\textbf{Student.} A bead pulled through a liquid gives off heat even at constant speed. If I pass from one speed to another ever more slowly, the total heat grows without limit, so a Clausius inequality for that heat cannot approach equality. What replaces it?

\textbf{Lecturer.} An inequality for one part of the heat. It follows from an identity for the fluctuating paths, which needs three premises.

First, a particle at position $X$ moves without inertia, with constant friction coefficient $\gamma$, through a liquid at rest at temperature $T$. We use the coordinate $x=X-X_0(t)$ in a frame moving with velocity $\dot X_0=u(\lambda)$. This velocity and the applied force $F(x;\lambda)$ depend on a control parameter $\lambda$. The parameter follows a prescribed, continuous, piecewise smooth schedule from $\lambda_0$ at $t=0$ to $\lambda_1$ at $t=\tau$, and then stays fixed. With $\beta=1/k_BT$ and a Wiener process $W$, for which $\langle dW^2\rangle=dt$,
\begin{equation}
dx=A\,dt+\sqrt{2D}\,dW,\qquad A=\frac{F}{\gamma}-u,\qquad D=\frac{k_BT}{\gamma}.
\label{eq:langevin}
\end{equation}
The probability density obeys the corresponding Fokker--Planck equation,
\begin{equation}
\partial_t p=\mathcal L_\lambda p=-\partial_x J,\qquad J=Ap-D\,\partial_x p .
\label{eq:fp}
\end{equation}

Second, $x$ runs over a line or a circle. At each fixed $\lambda$ there is one smooth, positive, normalised steady density, with $\mathcal L_\lambda p_{\rm ss}=0$, to which the density relaxes together with its entropy and its averages. Densities and currents are periodic, or decay fast enough for boundary terms to vanish, and the linear evolution equations have unique solutions.

Third, the start is steady: $p(x,0)=p_{\rm ss}(x;\lambda_0)$.

\textbf{Student.} You have not asked for detailed balance. Without a Boltzmann distribution, what takes the place of the energy?

\textbf{Lecturer.} The logarithm of the steady density. Measure lengths in a fixed unit, which cancels from all differences, and define
\begin{equation}
\phi=-\ln p_{\rm ss},\qquad \psi=\partial_\lambda\phi,\qquad
w=\frac{J_{\rm ss}}{p_{\rm ss}}=A+D\,\partial_x\phi .
\label{eq:phi}
\end{equation}
The steady current $J_{\rm ss}$ is independent of $x$ by \eqref{eq:fp}. It vanishes on the line, but need not vanish on the circle. To each path $x_t$ assign the number
\begin{equation}
Y_t=\int_0^t\dot\lambda(t')\,\psi\bigl(x_{t'};\lambda(t')\bigr)\,dt',\qquad Y=Y_\tau .
\label{eq:Y}
\end{equation}
The claim is that $e^{-Y}$, averaged over starting points and noise, equals one for every such schedule.

\textbf{Student.} But under fast driving the actual density lags behind the steady one. How can an identity built on $p_{\rm ss}$ survive that?

\textbf{Lecturer.} The weight $e^{-Y_t}$ compensates for the lag. Consider the weighted density
\begin{equation}
g(x,t)=\bigl\langle\delta(x-x_t)\,e^{-Y_t}\bigr\rangle .
\end{equation}
In an interval $dt$ two things happen. Each path takes a step whose statistics depend on its present position and not on its past, hence not on the weight it has collected; this transports $g$ with the same operator as $p$. Each weight is also multiplied by $1-\dot\lambda\psi\,dt$. Since $dY_t$ contains no $dW$, the cross term of the two changes is of higher order than $dt$. Therefore
\begin{equation}
\partial_t g=\mathcal L_\lambda g-\dot\lambda\,\psi\,g,\qquad g(x,0)=p_{\rm ss}(x;\lambda_0),
\label{eq:g}
\end{equation}
where the initial condition uses $Y_0=0$ and the steady start. Now try $g=p_{\rm ss}(x;\lambda(t))=e^{-\phi}$. Its time derivative is $-\dot\lambda\psi\,p_{\rm ss}$, and $\mathcal L_\lambda p_{\rm ss}=0$, so it satisfies both the equation and the initial condition. By uniqueness it is the solution. Integrating it over $x$ at $t=\tau$ gives the Hatano--Sasa equality,
\begin{equation}
\bigl\langle e^{-Y}\bigr\rangle=1 .
\label{eq:hs}
\end{equation}
No step restricted the rate of driving.

\textbf{Student.} So far this is probability theory. I see no heat in it.

\textbf{Lecturer.} Without inertia, the force of the liquid on the particle balances $F$, so the particle exerts the force $F$ on the liquid. The work it does there is the heat, counted positive into the liquid:
\begin{equation}
Q=\int F\circ dX=\int F\circ dx+\int Fu\,dt .
\label{eq:Q}
\end{equation}
The circle denotes the Stratonovich, or midpoint, rule, for which the ordinary chain rule holds. Equations \eqref{eq:langevin} and \eqref{eq:phi} give $F=\gamma(w+u)-k_BT\,\partial_x\phi$. Inserting this in the integral over $dx$ splits the heat as $Q=Q_{\rm hk}+Q_{\rm ex}$, where we define the housekeeping and excess heats by
\begin{equation}
Q_{\rm hk}=\int\gamma(w+u)\circ dx+\int Fu\,dt,\qquad
Q_{\rm ex}=-k_BT\int\partial_x\phi\circ dx .
\label{eq:split}
\end{equation}
Along a path, the chain rule reads $d\phi=\partial_x\phi\circ dx+\dot\lambda\psi\,dt$. Integrating from $0$ to any $t\ge\tau$ gives $\Delta\phi=-\beta Q_{\rm ex}+Y$, that is,
\begin{equation}
Y=\beta Q_{\rm ex}+\Delta\phi,\qquad \Delta\phi=\phi(x_t;\lambda_1)-\phi(x_0;\lambda_0).
\label{eq:Yheat}
\end{equation}

\textbf{Student.} Any quantity can be split in two. What earns these parts their names?

\textbf{Lecturer.} Their steady averages. For a smooth function $f(x)$ the midpoint rule gives $f\circ dx=f\,dx+D\,\partial_xf\,dt$, with $f$ on the right taken at the start of the step. Averaging and integrating by parts,
\begin{equation}
\frac{\langle f\circ dx\rangle}{dt}=\int(Af+D\,\partial_xf)\,p\,dx=\int fJ\,dx .
\end{equation}
In a steady state the mean excess heat rate is thus $-k_BTJ_{\rm ss}\int\partial_x\phi\,dx$. This is zero, on the line because $J_{\rm ss}=0$ and on the circle because $\phi$ is periodic. Also $\langle\partial_x\phi\rangle_{\rm ss}=-\int\partial_xp_{\rm ss}\,dx=0$, so $\langle F\rangle_{\rm ss}=\gamma\langle w+u\rangle_{\rm ss}$, and
\begin{equation}
\langle\dot Q_{\rm hk}\rangle_{\rm ss}
=\gamma\langle(w+u)w\rangle_{\rm ss}+\gamma u\langle w+u\rangle_{\rm ss}
=\gamma\bigl\langle(w+u)^2\bigr\rangle_{\rm ss}.
\label{eq:hk}
\end{equation}
The housekeeping part carries the whole mean cost of maintaining a steady state. The mean excess part arises from changing that state.

\textbf{Student.} Then I can finish. Since $e^{-Y}\ge1-Y$, equation \eqref{eq:hs} gives $\langle Y\rangle\ge0$, and $\langle\Delta\phi\rangle$ at time $\tau$ is the entropy change in units of $k_B$.

\textbf{Lecturer.} The inequality is right, but the second step overlooks the lag you raised yourself. With the entropy $S[p]=-k_B\int p\ln p\,dx$,
\begin{equation}
\langle\phi\rangle_t=\frac{S[p]}{k_B}+K_t,\qquad K_t=\int p\ln\frac{p}{p_{\rm ss}}\,dx .
\label{eq:K}
\end{equation}
The relative entropy $K_t$ vanishes at the start, but need not vanish at $\tau$. So hold $\lambda=\lambda_1$ and wait. Then $Y$ stays constant, because $\dot\lambda=0$, while $K_t\to0$ by the second premise. The average of \eqref{eq:Yheat} becomes $\langle Y\rangle=\beta\langle Q_{\rm ex}\rangle+\Delta S/k_B$, and therefore
\begin{equation}
\frac{\Delta S}{k_B}\ge-\beta\langle Q_{\rm ex}\rangle .
\label{eq:clausius}
\end{equation}
This is the generalised Clausius inequality. Here $\Delta S$ is the entropy difference between the two steady states, and $Q_{\rm ex}$ includes the final relaxation.

\textbf{Student.} Why should slow driving give equality? The lag gets smaller, but it acts for longer.

\textbf{Lecturer.} We must compare the two effects. Differentiating $\int p_{\rm ss}\,dx=1$ with respect to $\lambda$ gives $\int\psi\,p_{\rm ss}\,dx=0$, so $\langle Y\rangle$ comes entirely from the deviation $\rho=p-p_{\rm ss}$. By \eqref{eq:fp},
\begin{equation}
\partial_t\rho=\mathcal L_\lambda\rho+\dot\lambda\,\psi\,p_{\rm ss},\qquad \rho(x,0)=0 .
\end{equation}
Let $U(t,t')$ propagate solutions of \eqref{eq:fp} from $t'$ to $t$. Then $\rho$ is the integral over $t'$ of the source propagated by $U$. Inserting it in $\langle Y\rangle=\int_0^\tau dt\,\dot\lambda\int\psi\rho\,dx$ gives
\begin{equation}
\langle Y\rangle=\int_0^\tau dt\int_0^t dt'\,\dot\lambda(t)\dot\lambda(t')\,C(t,t'),
\label{eq:double}
\end{equation}
where
\begin{equation}
C(t,t')=\int\psi\bigl(x;\lambda(t)\bigr)\,U(t,t')\bigl[\psi\,p_{\rm ss}\bigr]_{\lambda(t')}\,dx .
\end{equation}
Now add a fourth premise, finite memory: $|C|\le C_0e^{-(t-t')/t_c}$, with constants $C_0$ and $t_c$ independent of $\tau$. Stretch a schedule of fixed shape, so that $|\dot\lambda|\le b/\tau$ with a constant $b$. The inner integral of the exponential is less than $t_c$, and the outer integral supplies a factor $\tau$. Hence
\begin{equation}
0\le\langle Y\rangle\le\frac{b^2C_0t_c}{\tau}.
\label{eq:slow}
\end{equation}
So \eqref{eq:clausius} becomes an equality as $\tau\to\infty$.

\textbf{Student.} Show me that my bead satisfies these premises.

\textbf{Lecturer.} Take a harmonic trap of stiffness $\kappa$ centred at $X_0$, with its speed as the control parameter: $F=-\kappa x$ and $u=\lambda=v$. Define the relaxation time $t_r=\gamma/\kappa$ and the coordinate $z=x+vt_r$, so that $A=-z/t_r$. On the line $w=0$, and \eqref{eq:phi} gives $\partial_x\phi=\beta\kappa z$. After normalisation,
\begin{equation}
\phi=\frac{\beta\kappa z^2}{2}+\frac12\ln\frac{2\pi}{\beta\kappa},\qquad \psi=\beta\gamma z .
\end{equation}
The steady density is a Gaussian that trails the trap centre by $vt_r$. Its variance $k_BT/\kappa$ is independent of $v$, so $\Delta S=0$.

For any function of $x$ with zero integral, \eqref{eq:fp} makes the first moment decay as $e^{-t/t_r}$, whatever $v$ does. The function $\psi\,p_{\rm ss}$ has zero integral and first moment $t_r$. Thus $C=\beta\gamma t_r\,e^{-(t-t')/t_r}$, and the fourth premise holds with $C_0=\beta\gamma t_r$ and $t_c=t_r$.

\textbf{Student.} A Gaussian with no current looks like equilibrium in disguise.

\textbf{Lecturer.} In the trap frame the density has the equilibrium form, but the liquid streams past at velocity $-v$. Heat is defined by motion relative to the liquid, which is why \eqref{eq:Q} contains $u$. Equation \eqref{eq:hk} gives the steady dissipation $\gamma v^2$.

\textbf{Student.} Can we check \eqref{eq:hs} here without the weighted density?

\textbf{Lecturer.} Yes. Raise the speed linearly from $v_0$ to $v_1=v_0+\Delta v$, with $\dot v=\Delta v/\tau$. From \eqref{eq:langevin},
\begin{equation}
dz=\Bigl(-\frac{z}{t_r}+t_r\dot v\Bigr)dt+\sqrt{2D}\,dW .
\end{equation}
The mean $m=\langle z\rangle$ starts at zero, so during the ramp
\begin{equation}
m(t)=\dot v\,t_r^2\bigl(1-e^{-t/t_r}\bigr),
\end{equation}
and afterwards it decays as $e^{-(t-\tau)/t_r}$. The remainder $z-m$ obeys the undriven equation and starts in its steady state. It is a stationary Gaussian process with covariance $(k_BT/\kappa)\,e^{-|t-t'|/t_r}$.

Now $Y=\beta\gamma\dot v\int_0^\tau z\,dt$ is linear in $z$, hence Gaussian. With $s=\tau/t_r$ and $Y_*=\beta\gamma t_r\Delta v^2/2$, integration of $m$ gives
\begin{equation}
\langle Y\rangle=2Y_*\,\frac{s-1+e^{-s}}{s^2},
\label{eq:mean}
\end{equation}
in agreement with \eqref{eq:double}. This tends to $Y_*$ for a sudden change and stays below $2Y_*/s$, which is the bound \eqref{eq:slow}. Integration of the covariance gives
\begin{equation}
\sigma_Y^2=(\beta\gamma\dot v)^2\,\frac{k_BT}{\kappa}\,2t_r^2\bigl(s-1+e^{-s}\bigr)=2\langle Y\rangle .
\end{equation}
For a Gaussian variable $\langle e^{-Y}\rangle=\exp(-\langle Y\rangle+\sigma_Y^2/2)$, and this equals one.

\textbf{Student.} With a positive mean, that requires some paths to have negative $Y$. Do they not violate the inequality?

\textbf{Lecturer.} They do occur, with probability
\begin{equation}
P(Y<0)=\tfrac12\,\mathrm{erfc}\Bigl(\tfrac12\sqrt{\langle Y\rangle}\Bigr),
\label{eq:neg}
\end{equation}
but \eqref{eq:clausius} constrains the mean, and we can compute the mean heats directly. The variance of $x$ is constant, so $\langle x\circ dx\rangle=\langle x\rangle\,d\langle x\rangle$. With $\langle x\rangle=m-vt_r$ and $d\langle x\rangle/dt=-m/t_r$, equations \eqref{eq:Q} and \eqref{eq:split} give
\begin{equation}
\langle\dot Q\rangle=\gamma\Bigl(v-\frac{m}{t_r}\Bigr)^2,\qquad
\langle\dot Q_{\rm ex}\rangle=\frac{\kappa m^2}{t_r}.
\label{eq:rates}
\end{equation}
Integrating the second rate over the ramp and the relaxation yields $\beta\langle Q_{\rm ex}\rangle=\langle Y\rangle$, as $\Delta S=0$ requires. The part released after the ramp is $\kappa m(\tau)^2/2$. It equals $k_BTK_\tau$, because \eqref{eq:K} for two Gaussians of equal variance gives
\begin{equation}
K_\tau=\frac{\beta\kappa\,m(\tau)^2}{2}=Y_*\,\frac{(1-e^{-s})^2}{s^2}.
\label{eq:Ktau}
\end{equation}

\textbf{Student.} How large are these quantities for a silica bead?

\textbf{Lecturer.} Model the bead as a rigid sphere of assumed radius $r=$ 1 $\mu$m, in a liquid of assumed viscosity $\eta=$ 1 mPa\,s, held by a trap of assumed stiffness $\kappa=$ 1 pN/$\mu$m. The results belong to this model. Stokes' law for creeping flow without slip, $\gamma=6\pi\eta r$, gives $t_r=$ 18.8 ms.

At $T=$ 300 K, raise the speed from 5 to 15 $\mu$m/s. The steady density has a standard deviation of 64.4 nm and shifts by $t_r\Delta v=$ 188 nm, so $Y_*=$ 4.29. The steady housekeeping heat per relaxation time rises from 2.14 $k_BT$ to 19.3 $k_BT$. The table follows from \eqref{eq:mean}, \eqref{eq:neg} and \eqref{eq:Ktau}; its last column is the first rate in \eqref{eq:rates} integrated from $0$ to $\tau$.

\begin{center}
\begin{tabular}{ccccc}
\hline
$\tau$ (ms) & $\langle Y\rangle=\beta\langle Q_{\rm ex}\rangle$ & $P(Y<0)$ & $K_\tau$ & $\beta\langle Q\rangle$ during the ramp \\
\hline
10 & 3.62 & 0.0892 & 2.5830 & 1.54 \\
100 & 1.31 & 0.209 & 0.1509 & 35.5 \\
1000 & 0.159 & 0.389 & 0.0015 & 476 \\
\hline
\end{tabular}
\end{center}

In every row $\langle e^{-Y}\rangle=1$. For the fastest ramp, more than half of the mean excess heat is released after the speed has stopped changing. For the slowest, the mean total heat during the ramp has grown to 476 $k_BT$, while the mean excess heat has fallen to 0.159 $k_BT$. It lies between the Clausius limit $-T\Delta S=0$ and the upper bound of 0.162 $k_BT$ set by \eqref{eq:slow}.

The split \eqref{eq:split} isolates the part of the heat that vanishes for slow driving, as the plot of the mean heats against $\tau$ shows for the same bead, taken from 5 to 15 $\mu$m/s at 300 K. For $\tau\ll t_r$ the excess heat levels off at $Y_*=$ 4.29 in units of $k_BT$ and is almost all released after the ramp, so it can exceed the total heat given off during the ramp. For $\tau\gg t_r$ that total grows in proportion to $\tau$, while the excess heat approaches its bound $2Y_*t_r/\tau$ from below and the part $K_\tau$ released afterwards falls as $1/\tau^2$.

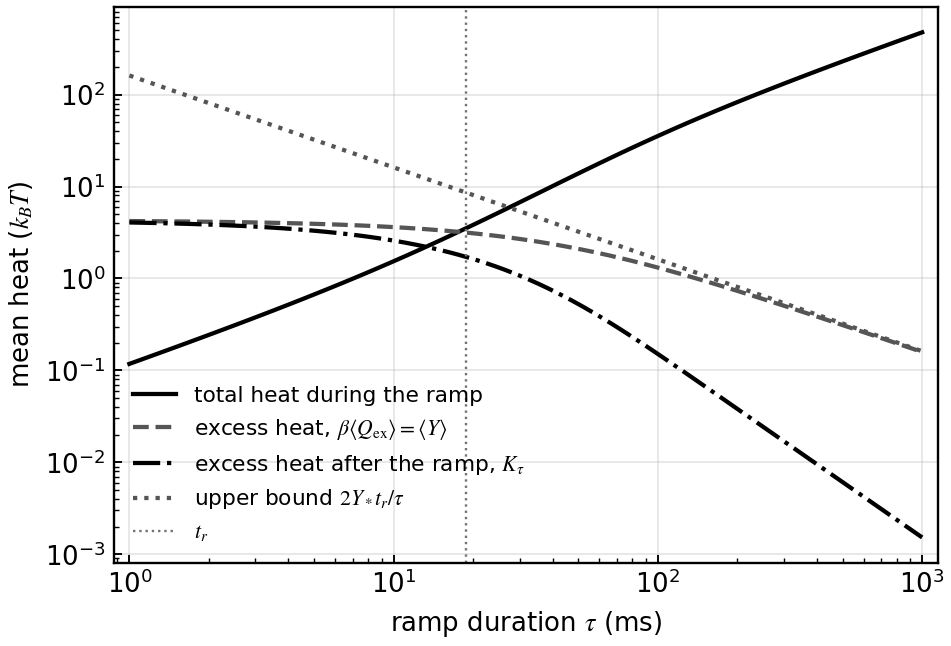

